Dear colleague,

You can write the correlation energy of $N$ electrons as a sum of increments of orders $1$ to $N$, where order $n$ comes from calculations in which all but at most $n$ electrons are frozen. With localised orbitals you can stop the sum at any order without losing the additivity of the energy for noninteracting fragments. I derive this in Problems 1 to 6 and apply it to a model of the beryllium atom in Problems 7 to 9.

My conventions are these. The Hamiltonian $H$ is nonrelativistic and spin-free, the nuclei are fixed, and the basis is a finite orthonormal set of spin orbitals. Energies are in hartree ($E_h$) and lengths in bohr unless I name another unit. A reference determinant $|0\rangle$, with energy $E_{\rm ref}=\langle0|H|0\rangle$, occupies a set $O$ of $N$ spin orbitals; the others are called virtual. The correlation energy $E_{\rm corr}$ is the lowest eigenvalue of full configuration interaction (CI) minus $E_{\rm ref}$. One ``body'' means one occupied spin orbital, and $|S|$ is the number of elements of a set $S$.

For a subset $S$ of $O$, let $\mathcal V(S)$ be the span of all $N$-electron determinants in which every member of $O$ outside $S$ is occupied. Those members are frozen, while the remaining $|S|$ electrons are distributed in all ways over $S$ and the virtual spin orbitals. Where symmetry operations of $H$ leave $|0\rangle$ unchanged up to a phase and map each $\mathcal V(S)$ into itself, I keep the states that transform like $|0\rangle$. ``Lowest'' then means lowest within this class, for full CI as well.

\subsection*{Problem 1. The energy of a partly frozen system}

Let $E(S)$ be the lowest eigenvalue of $H-E_{\rm ref}$ projected on $\mathcal V(S)$. Find $E(S)$ for the empty set and for $S=O$, and compare $E(S)$ with $E(T)$ when $T\subseteq S$.

\textbf{Solution.} With $\mathcal P_S$ the projector on $\mathcal V(S)$, the eigenvalue problem is
\begin{equation}\label{bg}
\mathcal P_S\,(H-E_{\rm ref})\,\Psi_S=E(S)\,\Psi_S,\qquad \Psi_S\in\mathcal V(S).
\end{equation}
I call this the Bethe--Goldstone equation of order $|S|$. It is a full CI for $|S|$ electrons in the Coulomb and exchange field of the frozen ones, whose spin orbitals are closed to them by the Pauli principle.

The space $\mathcal V(\emptyset)$ contains $|0\rangle$ alone, and $\mathcal V(O)$ is the full CI space. Hence
\begin{equation}\label{ends}
E(\emptyset)=0,\qquad E(O)=E_{\rm corr}.
\end{equation}
If $T\subseteq S$, every determinant admitted by $T$ is admitted by $S$. The lowest eigenvalue is the minimum of the Rayleigh quotient, and a minimum cannot rise when the space is enlarged, so that
\begin{equation}\label{order}
E_{\rm corr}\le E(S)\le E(T)\le 0 .
\end{equation}

\subsection*{Problem 2. Increments and their sum}

Define the increment $d(S)$ as the part of $E(S)$ that is not already contained in the increments of the proper subsets of $S$:
\begin{equation}\label{rec}
d(S)=E(S)-\sum_{T\subsetneq S}d(T),\qquad d(\emptyset)=0 .
\end{equation}
Express $d(S)$ through the energies, and find the sum of all increments.

\textbf{Solution.} The recursion fixes the increments one order after another, so it has a unique solution. I claim that this is the inclusion--exclusion sum
\begin{equation}\label{inc}
d(S)=\sum_{T\subseteq S}(-1)^{|S|-|T|}\,E(T).
\end{equation}
To verify it, take $T\subseteq S$ and put $q=|S|-|T|$. There are $\binom qj$ sets $U$ between $T$ and $S$ that have $j$ elements more than $T$, and the binomial theorem gives
\begin{equation}\label{alt}
\sum_{T\subseteq U\subseteq S}(-1)^{|U|-|T|}=\sum_{j=0}^{q}(-1)^j\binom qj=\delta_{q,0}.
\end{equation}
Now sum \eqref{inc} over the subsets of $S$ and exchange the two summations:
\begin{equation}
\sum_{U\subseteq S}d(U)=\sum_{T\subseteq S}E(T)\sum_{T\subseteq U\subseteq S}(-1)^{|U|-|T|}=E(S).
\end{equation}
This is \eqref{rec}, which proves the claim. Taking $S=O$ and using \eqref{ends}, you obtain
\begin{equation}\label{sum}
E_{\rm corr}=\sum_{S\subseteq O}d(S).
\end{equation}
The sum is finite and no small parameter has entered, so \eqref{sum} is an identity for any strength of the interaction. With sets written as lists of their members, the first three orders read
\begin{equation}\label{low}
\begin{aligned}
d(i)&=E(i),\\
d(ij)&=E(ij)-E(i)-E(j),\\
d(ijl)&=E(ijl)-E(ij)-E(il)-E(jl)+E(i)+E(j)+E(l).
\end{aligned}
\end{equation}
If the one-body energies vanish, then $d(ij)=E(ij)$, and by \eqref{order} no pair increment is positive.

\subsection*{Problem 3. Stopping at order $n$}

The hierarchy truncated at order $n$ is
\begin{equation}\label{trunc}
E_{[n]}=\sum_{|S|\le n}d(S).
\end{equation}
For $n<N$, express it through the totals $W_m=\sum_{|T|=m}E(T)$.

\textbf{Solution.} A set $T$ of $m$ elements lies in $\binom{N-m}{j}$ sets of $m+j$ elements, and by \eqref{inc} its energy enters the increment of each with the sign $(-1)^j$. Its total weight in \eqref{trunc} is therefore
\begin{equation}
\sum_{j=0}^{n-m}(-1)^j\binom{N-m}{j}=(-1)^{n-m}\binom{N-m-1}{n-m}.
\end{equation}
The right side follows from Pascal's rule, $\binom qj=\binom{q-1}{j}+\binom{q-1}{j-1}$, which makes the sum telescope. Thus
\begin{equation}\label{weights}
E_{[n]}=\sum_{m=1}^{n}(-1)^{n-m}\binom{N-m-1}{n-m}\,W_m .
\end{equation}
For four electrons you will need the two cases
\begin{equation}\label{four}
E_{[2]}=W_2-2W_1,\qquad E_{[3]}=W_3-W_2+W_1 .
\end{equation}
For $n\ge N$, \eqref{sum} gives $E_{[n]}=E_{\rm corr}$.

\subsection*{Problem 4. Noninteracting fragments}

Let the system consist of fragments $A$ and $B$, with three premises. First, $H=H_A+H_B$, where each term acts on its own orthonormal set of spin orbitals and conserves the number of electrons in it. Second, $|0\rangle$ is the antisymmetrised product of the two fragment references, and each member of $O$ is localised, meaning that it belongs to one fragment. Third, the symmetry restriction is applied to each fragment separately and includes its electron number. Show that $d(S)=0$ if $S$ has members in both fragments, and deduce that $E_{[n]}$ is size consistent, that is, equal to the sum of its values for the separate fragments.

\textbf{Solution.} Split any set $T$ into its parts $T_A$ and $T_B$. By the second premise, freezing a spin orbital is a condition on one fragment alone. By the third, neither fragment can give electrons to the other. The space $\mathcal V(T)$ is consequently the tensor product of $\mathcal V_A(T_A)$ and $\mathcal V_B(T_B)$.

Each term of $H_A$ or $H_B$ contains an even number of fermion operators and passes the operators of the other fragment without a change of sign. The projected Hamiltonian is then a sum of two operators, each acting on one factor, and its eigenvalues are the sums of their eigenvalues. The reference energies add as well, so the lowest eigenvalue gives
\begin{equation}\label{add}
E(T)=E_A(T_A)+E_B(T_B).
\end{equation}
In \eqref{inc} the sum over $T$ becomes two independent sums over $T_A\subseteq S_A$ and $T_B\subseteq S_B$, and the sign factorises. The contribution of $E_A$ is
\begin{equation}
\Bigl[\sum_{T_A\subseteq S_A}(-1)^{|S_A|-|T_A|}E_A(T_A)\Bigr]
\Bigl[\sum_{T_B\subseteq S_B}(-1)^{|S_B|-|T_B|}\Bigr].
\end{equation}
The first bracket is $d_A(S_A)$. The second is the alternating sum \eqref{alt}, equal to one if $S_B$ is empty and to zero otherwise. Treating $E_B$ in the same way, you find
\begin{equation}\label{sep}
d(S)=d_A(S_A)\,\delta_{|S_B|,0}+d_B(S_B)\,\delta_{|S_A|,0}.
\end{equation}
An increment that spans both fragments vanishes, and an increment within one fragment has the value it has in that fragment alone. Summing over $|S|\le n$ gives
\begin{equation}\label{size}
E_{[n]}^{AB}=E_{[n]}^{A}+E_{[n]}^{B}\qquad\text{for every }n .
\end{equation}
Induction extends this to any number of fragments. Since \eqref{sep} holds set by set, any other selection of increments is size consistent too, provided that a set within a fragment is kept in the compound if and only if it is kept in the isolated fragment.

\subsection*{Problem 5. What happens without localisation}

Take two identical model fragments $F=A,B$. Each has two electrons and two spatial orbitals $g_F$ and $u_F$, with $g_F$ doubly occupied in the reference, and
\begin{equation}
H_F=\Delta\,\hat n_{u_F}+K\bigl(u^\dagger_{F\alpha}u^\dagger_{F\beta}\,g_{F\beta}\,g_{F\alpha}+\text{h.c.}\bigr).
\end{equation}
Here $\hat n_{u_F}$ counts the electrons in $u_F$, $\Delta>0$, and $K$ is real and nonzero. Compute $E_{[2]}$ first with the occupied orbitals $g_A,g_B$ and then with $g_\pm=(g_A\pm g_B)/\sqrt2$.

\textbf{Solution.} The reference energy is zero. Single excitations lie at $\Delta$ and do not couple to $|0\rangle$, so the one-body energies vanish with either choice. A state at energy $D>0$ coupled to $|0\rangle$ by a matrix element $a$ produces the lower root
\begin{equation}\label{two}
e(a,D)=\frac D2-\sqrt{\frac{D^2}{4}+a^2}=-\frac{a^2}{D}+\frac{a^4}{D^3}+O(a^6).
\end{equation}
With localised orbitals the pair on each fragment contributes $e(K,2\Delta)$, and by \eqref{sep} all other increments vanish. Therefore
\begin{equation}\label{loc}
E_{[2]}^{\rm loc}=E_{\rm corr}=2\Bigl(\Delta-\sqrt{\Delta^2+K^2}\Bigr).
\end{equation}

With $g_\pm$ the reference is the same determinant up to a sign, but the spaces $\mathcal V(S)$ no longer respect the electron numbers of the separate fragments. Lifting that restriction leaves $E_{\rm corr}$ unchanged: in a fragment with other than two electrons the $K$ term vanishes and the energy is not negative.

Pairs of equal spin contribute nothing, because the $K$ term moves one electron of each spin. For each of the four pairs of opposite spin, the $K$ term leads from $|0\rangle$ to two determinants, with $u_A$ or $u_B$ doubly occupied. Both lie at $2\Delta$, and each matrix element is $\pm K/2$, since each of the two annihilation operators supplies a factor $\pm1/\sqrt2$. One normalised combination of the two determinants couples with strength $K/\sqrt2$, and the orthogonal one decouples. Hence
\begin{equation}\label{deloc}
E_{[2]}^{\rm deloc}=4\Bigl(\Delta-\sqrt{\Delta^2+K^2/2}\Bigr)
=E_{\rm corr}-\frac{K^4}{8\Delta^3}+O(K^6).
\end{equation}
The square root is strictly concave, so $2\sqrt{\Delta^2+K^2/2}>\Delta+\sqrt{\Delta^2+K^2}$, and $E_{[2]}^{\rm deloc}$ lies below $E_{\rm corr}$ for every $K\ne0$.

A gap opens between the two pair sums as the coupling grows, although both start as $-K^2/\Delta$. The figure shows \eqref{loc} and \eqref{deloc}, in units of $\Delta$, against $K/\Delta$ for the same two noninteracting fragments. The localised curve is the full CI result, so the gap is the error you make by truncating at pairs with the orbitals $g_\pm$.

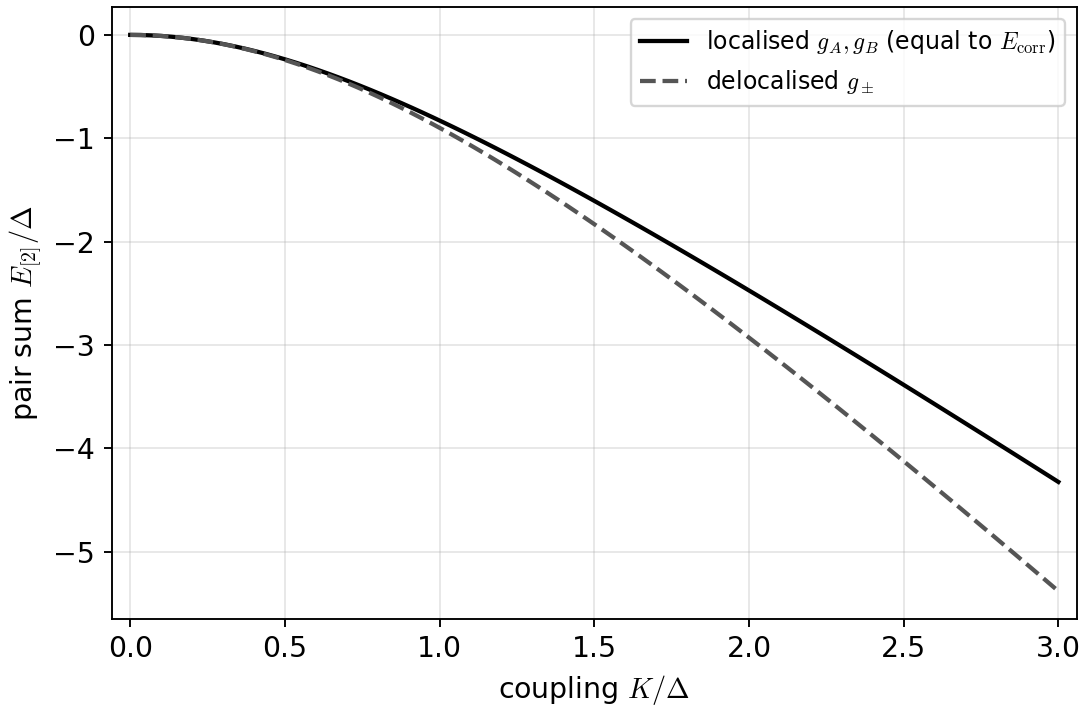

You can draw three conclusions from this example. The localisation premise of Problem 4 cannot be dropped. A truncated sum can change under a rotation of the occupied orbitals that leaves $E_{\rm corr}$ unchanged. Finally, a truncated sum need not be an upper bound to $E_{\rm corr}$, although each $E(S)$ is one.

\subsection*{Problem 6. The content of a three-body increment}

Let $S$ have three members, and let $\mathcal V(S)$ be spanned by $|0\rangle$ and two double excitations that belong to two different pairs in $S$. The third pair and the single members admit $|0\rangle$ alone. The matrix of $H-E_{\rm ref}$ is taken to be real:
\begin{equation}\label{three}
\begin{pmatrix}0&a&b\\ a&D_1&t\\ b&t&D_2\end{pmatrix},\qquad D_1,D_2>0 .
\end{equation}
Find $d(S)$ through fourth order in the couplings $a$, $b$ and $t$.

\textbf{Solution.} Eliminating the amplitudes of the two excited states gives
\begin{equation}
E=-\frac{a^2(D_2-E)+b^2(D_1-E)-2abt}{(D_1-E)(D_2-E)-t^2}.
\end{equation}
The lowest root tends to zero with the couplings, so I iterate from $E=0$. With the abbreviation $\kappa=a^2/D_1+b^2/D_2$, the result through fourth order is
\begin{equation}
E(S)\simeq-\kappa+\frac{2abt}{D_1D_2}+\kappa\Bigl(\frac{a^2}{D_1^2}+\frac{b^2}{D_2^2}\Bigr)-\frac{\kappa\,t^2}{D_1D_2}.
\end{equation}
By \eqref{low}, $d(S)=E(S)-e(a,D_1)-e(b,D_2)$. The expansion in \eqref{two} removes the second-order terms and the terms in $a^4$ and $b^4$, leaving
\begin{equation}\label{d3}
d(S)\simeq\frac{2abt}{D_1D_2}+\frac{a^2b^2(D_1+D_2)}{D_1^2D_2^2}-\frac{\kappa\,t^2}{D_1D_2},
\end{equation}
with a remainder of fifth order. A three-body increment can thus be nonzero in a space without any triple excitation. Its leading term comes from the coupling $t$ between two pair excitations and has the sign of $abt$, which can be either. The second term is positive and survives at $t=0$, where the two excitations still share one reference.

\subsection*{Problem 7. A Hamiltonian matrix for beryllium}

Model the Be atom in a basis of two orthonormal real $s$ orbitals, $1s$ and $2s$, labelled $i,j=1,2$, and one shell of real $p$ orbitals, labelled $k,l=x,y,z$. The reference is $1s^22s^2$, so that $O=\{1,\bar1,2,\bar2\}$, where a bar denotes spin $\beta$ and its absence spin $\alpha$. Find the states that transform like the reference and the matrix of $M=H-E_{\rm ref}$ between them.

\textbf{Solution.} I use the spin projection, the three reflections $x\to-x$, $y\to-y$, $z\to-z$, and the permutations of the axes. All of them preserve the occupation of each $s$ spin orbital and hence each $\mathcal V(S)$. I impose no condition on the total spin, since a set $S$ may contain an orbital with one spin and not the other.

The reflections require each $p_k$ to be empty or doubly occupied. They exclude all single excitations, so the reference satisfies Brillouin's condition and is a Hartree--Fock solution in this basis. At zero spin projection there remain the reference, twelve determinants with one $p$ pair and three with two. In terms of the mutually commuting pair operators $\Gamma^\dagger_{ij}=s^\dagger_{i\alpha}s^\dagger_{j\beta}$ and $\Pi^\dagger_k=p^\dagger_{k\alpha}p^\dagger_{k\beta}$, the combinations symmetric in the axes are the six states
\begin{equation}\label{states}
\begin{aligned}
|0\rangle&=\Gamma^\dagger_{11}\Gamma^\dagger_{22}|{\rm vac}\rangle,\\
|ij\rangle&=\frac1{\sqrt3}\sum_k\Gamma^\dagger_{ij}\Pi^\dagger_k|{\rm vac}\rangle,\\
|p^4\rangle&=\frac1{\sqrt3}\sum_{k<l}\Pi^\dagger_k\Pi^\dagger_l|{\rm vac}\rangle .
\end{aligned}
\end{equation}
The labels in $|ij\rangle$ name the $s$ electrons that stay behind, $i$ with spin $\alpha$ and $j$ with spin $\beta$.

Write each orbital as $\chi(r)/r$ times a normalised real spherical harmonic. Let $h_{ij}$ and $h_p$ be the matrix elements of kinetic energy plus nuclear attraction, and let $(ab|cd)$ be the Coulomb repulsion between the orbital products $ab$ and $cd$. With $r_<$ and $r_>$ the smaller and the larger of $r$ and $r'$, define
\begin{equation}\label{slater}
R^{(L)}(ab;cd)=\int_0^\infty\!\!\int_0^\infty\chi_a(r)\chi_b(r)\,\frac{r_<^L}{r_>^{L+1}}\,\chi_c(r')\chi_d(r')\,dr\,dr'
\end{equation}
and $F^{(L)}=R^{(L)}(pp;pp)$. The multipole expansion of the Coulomb interaction gives, for $k\ne l$,
\begin{equation}
\begin{aligned}
(ij|i'j')&=R^{(0)}(ij;i'j'), & (kk|kk)&=F^{(0)}+\tfrac4{25}F^{(2)},\\
Y_{ij}\equiv(ij|kk)&=R^{(0)}(ij;pp), & (kk|ll)&=F^{(0)}-\tfrac2{25}F^{(2)},\\
X_{ij}\equiv(ik|jk)&=\tfrac13R^{(1)}(ip;jp), & (kl|kl)&=\tfrac3{25}F^{(2)}.
\end{aligned}
\end{equation}

The Slater--Condon rules now yield the matrix. The reference energy is
\begin{equation}
E_{\rm ref}=2h_{11}+2h_{22}+(11|11)+(22|22)+4(11|22)-2(12|12).
\end{equation}
Replacing a pair $\Gamma^\dagger_{ij}$ by $\Pi^\dagger_k$ has the amplitude $X_{ij}$. Between $|0\rangle$ and $|ij\rangle$ there are three such terms, each of weight $1/\sqrt3$, and the relation $\Gamma^\dagger_{12}\Gamma^\dagger_{21}=-\Gamma^\dagger_{11}\Gamma^\dagger_{22}$ fixes the sign for $i\ne j$. Between $|ij\rangle$ and $|p^4\rangle$ there are six terms, each of weight $1/3$. The states $|0\rangle$ and $|p^4\rangle$ differ in four spin orbitals and do not couple. Thus
\begin{equation}\label{off}
\begin{gathered}
M_{0,11}=\sqrt3\,X_{22},\qquad M_{0,22}=\sqrt3\,X_{11},\\
M_{0,12}=M_{0,21}=-\sqrt3\,X_{12},\qquad M_{ij,p^4}=2X_{ij}.
\end{gathered}
\end{equation}
In $|ij\rangle$ the $p$ pair has the repulsion $(kk|kk)+2(kl|kl)=F^{(0)}+\frac25F^{(2)}$. Each $s$ electron feels the Coulomb field of both $p$ electrons and exchanges with one of them, which turns $h_{ij}$ into $w_{ij}=h_{ij}+2Y_{ij}-X_{ij}$. Therefore
\begin{equation}\label{mid}
\begin{aligned}
M_{ij,i'j'}={}&\bigl(2h_p+F^{(0)}+\tfrac25F^{(2)}-E_{\rm ref}\bigr)\delta_{ii'}\delta_{jj'}\\
&+w_{ii'}\delta_{jj'}+\delta_{ii'}w_{jj'}+(ii'|jj').
\end{aligned}
\end{equation}
Each determinant of $|p^4\rangle$ has the repulsion $2(kk|kk)+4(kk|ll)-2(kl|kl)$, and its coupling to the other two adds $2(kl|kl)$. The terms in $F^{(2)}$ cancel, leaving
\begin{equation}\label{top}
M_{p^4,p^4}=4h_p+6F^{(0)}-E_{\rm ref}.
\end{equation}

\subsection*{Problem 8. Putting in the orbitals}

Evaluate $M$ for the nuclear charge $Z=4$ and the radial functions
\begin{equation}\label{orb}
\chi_1=2\zeta^{3/2}r\,e^{-\zeta r},\qquad
\chi_p=\frac{2}{\sqrt3}\,\eta^{5/2}r^2e^{-\eta r},\qquad
\chi_2=\frac{\chi_p-\sigma\chi_1}{\sqrt{1-\sigma^2}},
\end{equation}
where $\sigma$ is the overlap of $\chi_1$ and $\chi_p$. The exponents $\zeta=3.7$ and $\eta=1.0$, in inverse bohr, are assumed parameters. All numbers that follow belong to this five-orbital model and to this choice of $1s$ and $2s$.

\textbf{Solution.} The overlap is $\sigma=8\sqrt3\,\zeta^{3/2}\eta^{5/2}/(\zeta+\eta)^4=0.2021$. For orbitals of angular momentum $\ell$ the one-electron elements are
\begin{equation}
h_{ab}=\int_0^\infty\Bigl[\tfrac12\chi_a'\chi_b'+\Bigl(\frac{\ell(\ell+1)}{2r^2}-\frac Zr\Bigr)\chi_a\chi_b\Bigr]dr ,
\end{equation}
which gives $h_{11}=\zeta^2/2-Z\zeta$ and $h_p=\eta^2/2-Z\eta/2$. An $s$ orbital with the radial function $\chi_p$ has the diagonal element $h_{\rm d}=\eta^2/6-Z\eta/2$, and its element with $1s$ is $h_{\rm o}=\sigma[-\zeta^2/2+(\zeta-Z)(\zeta+\eta)/3]$. The orthogonalisation in \eqref{orb} then leads to
\begin{equation}
h_{12}=\frac{h_{\rm o}-\sigma h_{11}}{\sqrt{1-\sigma^2}},\qquad
h_{22}=\frac{h_{\rm d}-2\sigma h_{\rm o}+\sigma^2h_{11}}{1-\sigma^2}.
\end{equation}

Every product of two radial functions is a sum of terms of the form $r^me^{-\mu r}$. For one such term in $r$ and a term $r'^{\,m'}e^{-\nu r'}$ in $r'$, put $r_<=x\,r_>$ in \eqref{slater} and integrate over $r_>$. The two regions $r'<r$ and $r<r'$ together give
\begin{equation}\label{prim}
(m+m')!\int_0^1x^L\Bigl[\frac{x^{m'}}{(\mu+\nu x)^{m+m'+1}}+\frac{x^{m}}{(\nu+\mu x)^{m+m'+1}}\Bigr]dx .
\end{equation}
Summing these terms with the coefficients from \eqref{orb}, you obtain $F^{(0)}=0.3633$, $F^{(2)}=0.1758$ and the following values, all in hartree.
\begin{center}
\begin{tabular}{crrrrr}
$ij$ & $h_{ij}$ & $X_{ij}$ & $Y_{ij}$ & $(ij|11)$ & $(ij|22)$\\ \hline
11 & $-7.9550$ & $0.0093$ & $0.4974$ & $2.3125$ & $0.4986$\\
12 & $0.1321$ & $0.0131$ & $-0.0032$ & $-0.1902$ & $-0.0059$\\
22 & $-1.6272$ & $0.0779$ & $0.3589$ & $0.4986$ & $0.3553$
\end{tabular}
\end{center}
The remaining integrals are $(12|12)=0.0259$ and $h_p=-1.5000$, and the reference energy is $E_{\rm ref}=-14.5540$. In the order $|0\rangle$, $|11\rangle$, $|12\rangle$, $|21\rangle$, $|22\rangle$, $|p^4\rangle$, equations \eqref{off} to \eqref{top} give
\begin{equation}\label{num}
M=\begin{pmatrix}
0&0.1349&-0.0227&-0.0227&0.0162&0\\
0.1349&0.3608&-0.0776&-0.0776&0.0259&0.0187\\
-0.0227&-0.0776&4.5292&0.0259&0.1068&0.0262\\
-0.0227&-0.0776&0.0259&4.5292&0.1068&0.0262\\
0.0162&0.0259&0.1068&0.1068&10.3682&0.1558\\
0&0.0187&0.0262&0.0262&0.1558&10.7337
\end{pmatrix}.
\end{equation}

\subsection*{Problem 9. Beryllium through three-body increments}

Compute all increments of the model through third order, compare $E_{[2]}$ and $E_{[3]}$ with full CI, and find $E_{[3]}$ for a collection of noninteracting atoms.

\textbf{Solution.} A state belongs to $\mathcal V(S)$ if it contains every frozen spin orbital, so each $E(S)$ is the lowest eigenvalue of a principal submatrix of \eqref{num}. Every excited state in \eqref{states} lacks at least one $s$ electron of each spin. The four one-body energies therefore vanish, as do the energies of the equal-spin pairs $12$ and $\bar1\bar2$.

Each of the four opposite-spin pairs admits one excited state, and its energy follows from \eqref{two}. Each of the four triples admits two, and its matrix has the form \eqref{three}. Sets related by reversing all spins have equal energies. Equation \eqref{low} reduces to
\begin{equation}
\begin{aligned}
d(12\bar2)&=E(12\bar2)-E(2\bar2)-E(1\bar2),\\
d(1\bar12)&=E(1\bar12)-E(1\bar1)-E(\bar12).
\end{aligned}
\end{equation}
The table gives the results in millihartree (m$E_h$), computed from the unrounded matrix; each entry refers to one set.
\begin{center}
\begin{tabular}{llrr}
$S$ (spin-reversed partner) & states besides $|0\rangle$ & $E(S)$ & $d(S)$\\ \hline
$2\bar2$ & $|11\rangle$ & $-44.88285$ & $-44.88285$\\
$1\bar2$ ($\bar12$) & $|21\rangle$ & $-0.11367$ & $-0.11367$\\
$1\bar1$ & $|22\rangle$ & $-0.02520$ & $-0.02520$\\
$12\bar2$ ($\bar12\bar2$) & $|11\rangle$, $|21\rangle$ & $-44.88476$ & $0.11176$\\
$1\bar12$ ($1\bar1\bar2$) & $|12\rangle$, $|22\rangle$ & $-0.14057$ & $-0.00170$
\end{tabular}
\end{center}

The two kinds of three-body increment have opposite signs, and each has the sign of the leading term of \eqref{d3}. For $12\bar2$ that term is $0.291$~m$E_h$, and the fourth-order terms bring the estimate to $0.122$~m$E_h$. For $1\bar12$ the corresponding values are $-0.00167$ and $-0.00170$~m$E_h$. The increment $d(12\bar2)$ cancels more than nine tenths of the intershell increment $d(1\bar2)$. In this model, then, unfreezing a $1s$ electron gains less than a tenth as much energy once the $2s$ pair is correlated as the isolated intershell pair would lead you to expect.

Since $W_1=0$, equation \eqref{four} gives
\begin{equation}
\begin{aligned}
E_{[2]}&=E(2\bar2)+2E(1\bar2)+E(1\bar1)=-45.13539\ \text{m}E_h,\\
E_{[3]}&=2E(12\bar2)+2E(1\bar12)-E_{[2]}=-44.91527\ \text{m}E_h .
\end{aligned}
\end{equation}
The lowest eigenvalue of the whole matrix \eqref{num} is
\begin{equation}
E_{\rm corr}=-44.89477\ \text{m}E_h=-1.2216\ \text{eV},
\end{equation}
of which the pair $2\bar2$ supplies 99.97 per cent. By \eqref{sum}, what the three-body level leaves out is the single four-body increment,
\begin{equation}
d(1\bar12\bar2)=E_{\rm corr}-E_{[3]}=0.02050\ \text{m}E_h .
\end{equation}
Both truncations overshoot, in the order $E_{[2]}<E_{[3]}<E_{\rm corr}$. The pair sum lies $0.241$~m$E_h$ below full CI, and the three-body increments reduce this error by a factor of 11.7. The four-body increment nevertheless exceeds $|d(1\bar12)|$, so individual increments need not decrease with their order.

Finally, take $\mathcal N$ such atoms under the premises of Problem 4, each with its own orbitals \eqref{orb}. By \eqref{sep} every increment that involves more than one atom vanishes, and \eqref{size} gives
\begin{equation}
E_{[3]}(\mathcal N\text{ atoms})=\mathcal N\times\bigl(-44.91527\ \text{m}E_h\bigr).
\end{equation}
The full correlation energy is $\mathcal N$ times that of one atom by \eqref{add}, so the three-body result misses one four-body increment per atom, and its relative error is 0.046 per cent for every $\mathcal N$.

Yours sincerely